# Growth-rate ceiling of a nitride fed by a saturated scandium or yttrium source

## The line and its symbols

$$R\;\le\;\frac{e\,V\,F}{A\,x}\,\frac{p_v}{P-p_v}$$

**"A nitride with Sc or Y fraction $x$."** The film is written $\mathrm{M}_x\mathrm{Ga}_{1-x}\mathrm{N}$ with M = Sc or Y. The number $x$ is the share of M among the metal atoms, so one mole of formula units holds $x$ moles of M and $1-x$ moles of Ga. The numbers below belong to a model ScGaN film with $x=$ 0.04.

**"Molar volume $V$."** This is the film volume per mole of formula units, taken at the composition $x$ of the film. One formula unit holds one metal atom, so $V$ is also the volume per mole of metal atoms. A volume per mole of unit cells would be larger by the number of formula units in a cell, and would raise the ceiling falsely by that factor.

**"Carrier flow $F$."** This is the molar flow of carrier gas that enters the source, in moles per second, without the vapour it picks up. A flow $Q$ stated as standard volume per time, at reference pressure $p_0$ and temperature $T_0$, means $F=p_0Q/(R_gT_0)$ for an ideal gas, with $R_g$ the gas constant. The temperature of the source does not enter this conversion.

**"Total pressure $P$."** This is the pressure inside the source vessel, where the vapour is taken up. If a valve separates the source from the reactor, the reactor pressure does not belong in the formula.

**"Capture efficiency $e$."** Of all M atoms that leave the source, the fraction $e$ is built into the film on the area $A$. Atoms lost by condensation in the line, deposited on walls or carried to the exhaust are thereby counted as not captured. The two quantities $e$ and $A$ form a pair: if $e$ counts the atoms on the wafers, $A$ is the area of the wafers.

**"Vapour pressure $p_v$."** This is the partial pressure at which the vapour is in equilibrium with the condensed source at the source temperature $T$ and total pressure $P$. Each vapour molecule is taken to carry one M atom, and $p_v<P$.

**The model run.** The source stands at 20 kPa and receives 2 × 10⁻⁴ mol/s of carrier. The film covers 100 cm². The vapour pressure, 5 Pa, and the capture efficiency, 0.2, are assumed. The film is assumed to have the wurtzite lattice with assumed parameters $a=$ 0.32 nm and $c=$ 0.52 nm. These give $V=$ 13.9 cm³/mol by the cell count in the second derivation. All resulting rates are those of this model.

## First derivation: a minimum of the Gibbs energy and a ledger of moles

**Why saturation is a limit.** Follow a parcel of gas that contains $n_c$ moles of carrier and enters the source without vapour. Temperature and total pressure stay fixed, the gases are ideal, and the carrier neither reacts nor dissolves in the source. After the parcel has taken up $y\,n_c$ moles of vapour, the mole fractions give the partial pressures

$$p=P\,\frac{y}{1+y},\qquad P-p=P\,\frac{1}{1+y}.$$

Let $\mu_0$ be the chemical potential of the condensed source. The vapour has the same potential at $p=p_v$, so at any other partial pressure it has

$$\mu=\mu_0+R_gT\ln\frac{p}{p_v}.$$

The $y\,n_c$ moles that the vapour gains are lost by the condensed source, and the terms in $\mu_0$ cancel. The carrier contributes $n_cR_gT\ln[(P-p)/P]$ beside a constant. The Gibbs energy of parcel and source together, divided by $n_cR_gT$, is therefore a constant plus

$$g(y)=y\ln\frac{yP}{(1+y)\,p_v}-\ln(1+y).$$

**The derivative that is easy to get wrong.** Both logarithms depend on $y$, and the second one must not be dropped. The product rule gives

$$g'(y)=\ln\frac{yP}{(1+y)\,p_v}+y\left(\frac1y-\frac1{1+y}\right)-\frac1{1+y}.$$

The last two terms are $\frac1{1+y}$ and $-\frac1{1+y}$. They cancel, and what remains is

$$g'(y)=\ln\frac{yP}{(1+y)\,p_v}=\ln\frac{p}{p_v},\qquad g''(y)=\frac1{y(1+y)}>0.$$

The function $g$ thus falls while $p<p_v$, has one minimum at $p=p_v$, and rises beyond it. At fixed temperature and pressure a spontaneous change cannot raise the Gibbs energy. A parcel that starts at $y=0$ can therefore move up to the minimum but not past it.

**Where $P-p_v$ comes from.** At the minimum $yP=(1+y)p_v$. Collecting the terms in $y$ gives $y(P-p_v)=p_v$, so that

$$y\le y_s=\frac{p_v}{P-p_v}.$$

The difference in the denominator is the partial pressure of the carrier. It appears because $y$ counts moles of vapour per mole of carrier, not per mole of mixture.

**From parcel to flow.** In steady flow $F$ moles of carrier pass per second, each with $y$ moles of vapour. The molar flow of vapour out of the source is

$$n=yF\le n_s=F\,\frac{p_v}{P-p_v}.$$

In the model run $n_s$ is 5.00 × 10⁻⁸ mol/s.

**If the total outflow is known instead.** Let $F_t=F+n$ be the flow of the mixture that leaves a saturated source. Its vapour share is $p_v/P$, so $n_s=F_t\,p_v/P$. Inserting $F_t=F(1+y_s)=FP/(P-p_v)$ returns the former expression. Putting $F$ where $F_t$ belongs would understate the ceiling by the fraction $p_v/P$, which is 2.50 × 10⁻⁴ in the model run.

**The ledger of the film.** During a time $t$ the film thickens by $Rt$ and gains the volume $ARt$. This volume holds $ARt/V$ moles of formula units, hence $xARt/V$ moles of M. The source has sent out $nt$ moles of M, of which the film has kept $e\,nt$. Equating the two amounts gives

$$\frac{xAR}{V}=e\,n,\qquad R=\frac{eV}{Ax}\,n.$$

With $n\le n_s$ this becomes

$$R\le\frac{eVF}{Ax}\,\frac{p_v}{P-p_v},$$

which is the stated result. For the model run the ceiling is 0.347 nm/s.

**If rate or composition varies over the area.** The ledger then holds for each surface element, and its sum reads

$$\int\frac{xR}{V}\,dA=e\,n.$$

The ceiling therefore limits the area mean of $xR/V$. A spot may grow faster than the ceiling at the same $x$ if other spots take up less M.

**Why gallium does not lift the ceiling.** Let the film build in $s=e\,n$ moles of M and $g_a$ moles of Ga per second. Then

$$x=\frac{s}{s+g_a},\qquad R=\frac{V(s+g_a)}{A},\qquad \frac{xR}{V}=\frac{s}{A}.$$

The last quantity does not contain $g_a$. At fixed $s$, more gallium raises the number of formula units built in per second and lowers $x$. The ceiling is thus a limit at a stated composition, and a film with less M has a higher one if $e$ and $V$ stay the same.

**When the ceiling is reached.** Equality needs a saturated source, enough active nitrogen, and a gallium uptake matched to the composition:

$$g_a=\frac{1-x}{x}\,e\,n_s.$$

In the model run this is 2.40 × 10⁻⁷ mol/s of gallium built into the film. With less gallium at the same uptake of M, the film has a larger $x$ than intended.

**The line read backwards.** Suppose a rate $R$ is demanded, and define the mole ratio the source must deliver,

$$q=\frac{RAx}{eVF}.$$

The ceiling demands $p_v/(P-p_v)\ge q$. Multiplying by the positive number $P-p_v$ and collecting $p_v$ gives

$$p_v\ge\frac{q}{1+q}\,P.$$

A demanded rate of 1 nm/s in the model run needs a vapour pressure of at least 14.4 Pa. The assumed source lies below this value, so it cannot support that rate at the stated composition, flow and pressure.

## Second derivation: evaporation along the source and filling of lattice planes

**A law for the exchange.** This route does not use the Gibbs energy. The carrier sweeps over an exposed source area $S$, and $\sigma$ denotes the area already passed, from 0 to $S$. Molecules leave the condensed source at a rate per area that does not depend on the gas above it. They return at the rate $kp$, proportional to their partial pressure, with $k>0$. At $p=p_v$ the two rates are equal, which fixes the rate of leaving at $kp_v$. The net evaporation per area is

$$j=k\,(p_v-p).$$

The coefficient $k$ is taken as constant along the source.

**The flow equation.** Let the gas be mixed across the stream, with no mixing along it, and let $P$ be uniform. The vapour flow $n(\sigma)=F\,u(\sigma)$ grows by what evaporates, so $F\,du/d\sigma=k(p_v-p)$. The partial pressure follows from the mole fraction, $p=Pu/(1+u)$. Hence

$$F\frac{du}{d\sigma}=k\,\frac{p_v(1+u)-Pu}{1+u}=k(P-p_v)\,\frac{u_s-u}{1+u},\qquad u_s=\frac{p_v}{P-p_v}.$$

The ratio $u_s$ appears here as the fixed point of a rate equation: there the flow of vapour stops growing.

**The integral.** Separate the variables and write

$$\frac{1+u}{u_s-u}=-1+\frac{1+u_s}{u_s-u}.$$

Integration from the vapour-free inlet to the outlet gives

$$-u-(1+u_s)\ln\left(1-\frac{u}{u_s}\right)=N,\qquad N=\frac{k(P-p_v)S}{F}.$$

With the degree of saturation $\theta=u/u_s$ this reads

$$-(1+u_s)\ln(1-\theta)-u_s\theta=N.$$

**Why $\theta$ stays below 1.** The left side is zero at $\theta=0$. Its derivative is $(1+u_s\theta)/(1-\theta)$, which is positive for $0\le\theta<1$, and the left side grows without bound as $\theta\to1$. Each finite $N$ therefore belongs to one value $\theta<1$, and $\theta\to1$ as $N\to\infty$. The source delivers

$$n=\theta F\,\frac{p_v}{P-p_v}<F\,\frac{p_v}{P-p_v}.$$

**Counting the film plane by plane.** Let the wurtzite film grow along its $c$ axis. A plane of metal atoms has one atom per area $\sqrt3\,a^2/2$, and successive planes are $c/2$ apart. On the area $A$ one plane has

$$M_p=\frac{2A}{\sqrt3\,a^2}$$

metal sites, all of them filled. On average $xM_p$ of them hold M.

The source sends out $N_An$ atoms of M per second, with $N_A$ the Avogadro constant. Each ends in the film with probability $e$, so the film gains $eN_An$ of them per second on average. The mean time for one plane is the number needed divided by the number gained:

$$t_p=\frac{xM_p}{eN_An}=\frac{2xA}{\sqrt3\,a^2\,eN_An}.$$

In this time the film rises by $c/2$, so

$$R=\frac{c}{2t_p}=\frac{\sqrt3\,a^2c}{4}\,N_A\,\frac{e\,n}{Ax}.$$

**The molar volume returns.** The hexagonal cell has the volume $\sqrt3\,a^2c/2$ and holds two formula units. The volume of one formula unit is $\sqrt3\,a^2c/4$, and that of one mole is

$$V=\frac{\sqrt3}{4}\,N_A\,a^2c.$$

The plane count thus gives $R=eVn/(Ax)$. Inserting the vapour flow from the rate equation yields

$$R=\theta\,\frac{eVF}{Ax}\,\frac{p_v}{P-p_v}\le\frac{eVF}{Ax}\,\frac{p_v}{P-p_v}.$$

This is the stated result again, now with the shortfall $\theta$ of a finite source.

**The shortfall in the model run.** Let the source have an assumed exposed area of 500 cm² and an assumed exchange coefficient of 5 × 10⁻⁷ mol/(m² s Pa). Then $N=$ 2.50, and the equation for $\theta$ gives a saturation of 91.8 %. The film grows at 0.319 nm/s, below the ceiling of 0.347 nm/s. One plane takes 0.816 s at the actual rate.

**A bound on the saturation without solving for it.** Write the left side of the equation for $\theta$ as

$$-\ln(1-\theta)+u_s\left[-\ln(1-\theta)-\theta\right]=N.$$

The bracket is not negative, because $-\ln(1-\theta)\ge\theta$ for $0\le\theta<1$. Hence $-\ln(1-\theta)\le N$, or

$$\theta\le1-e^{-N},$$

where the $e$ with the exponent is the base of the natural logarithm. A source with small $N$ is therefore far from saturated, whatever its vapour pressure.

**Why more carrier does not help without end.** The ceiling is proportional to $F$ at fixed $e$, but $N$ falls as $1/F$. At small $\theta$ the equation for $\theta$ reduces to $\theta=N$ in leading order. For large $F$, at fixed $k$, the vapour flow then tends to

$$n\to F\,\frac{p_v}{P-p_v}\,N=k\,p_v\,S.$$

This is the rate of leaving with no return. Since $j\le kp_v$ everywhere, it is also an upper bound at every flow, so

$$R\le\frac{eV}{Ax}\,k\,p_v\,S.$$

In the model run this second bound is 0.868 nm/s. It equals $N$ times the saturation ceiling. The saturation ceiling is the lower of the two when $N>1$, and the evaporation bound is the lower when $N<1$.

The plot below shows both bounds and the growth rate from the equation for $\theta$ against the carrier flow, with $p_v=$ 5 Pa, $P=$ 20 kPa, $S=$ 500 cm² and all other parameters of the model run, including $e$ and $k$, held fixed. The rate follows the saturation ceiling at small flow and levels off towards the evaporation bound at large flow. The bounds cross at $N=1$, where $F=$ 5.00 × 10⁻⁴ mol/s, and the rate there lies visibly below both.

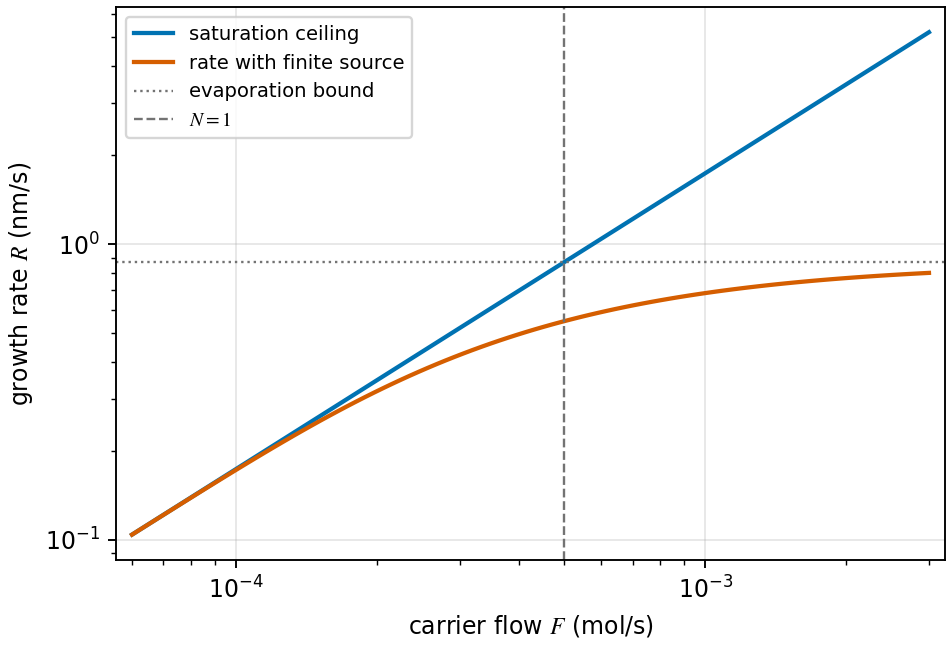

## What each route assumes

**Both routes.** The source is a pure condensed phase at one temperature, below vapour that behaves as an ideal gas. Each vapour molecule carries one M atom; with $\nu$ such atoms per molecule, the flow of M and hence the ceiling gain the factor $\nu$. The carrier enters free of vapour and leaves the source in the amount in which it entered. The pressure in the source is uniform, with $P>p_v$. The film receives M from this one source, and $e$, $A$, $V$ and $x$ carry the definitions given at the start.

**The first route.** It assumes that each gas parcel and the source exchange vapour at fixed temperature and pressure, so that the Gibbs energy cannot rise. It needs no rate law, no coefficient $k$ and no shape of the source. Its price is that it yields the limit of the vapour flow but not the distance from it. For the film it needs the volume per mole of metal atoms and no crystal structure. Pores or vacant metal sites are covered if $V$ includes their volume.

**The second route.** It assumes a return rate proportional to $p$, a rate of leaving independent of the gas, a constant $k$, and a stream mixed across but not along its path. In exchange it yields the degree of saturation and the bound at large carrier flow. For the film it assumes wurtzite planes normal to the $c$ axis with all metal sites filled, and a growth time long enough for averages over many atoms and planes.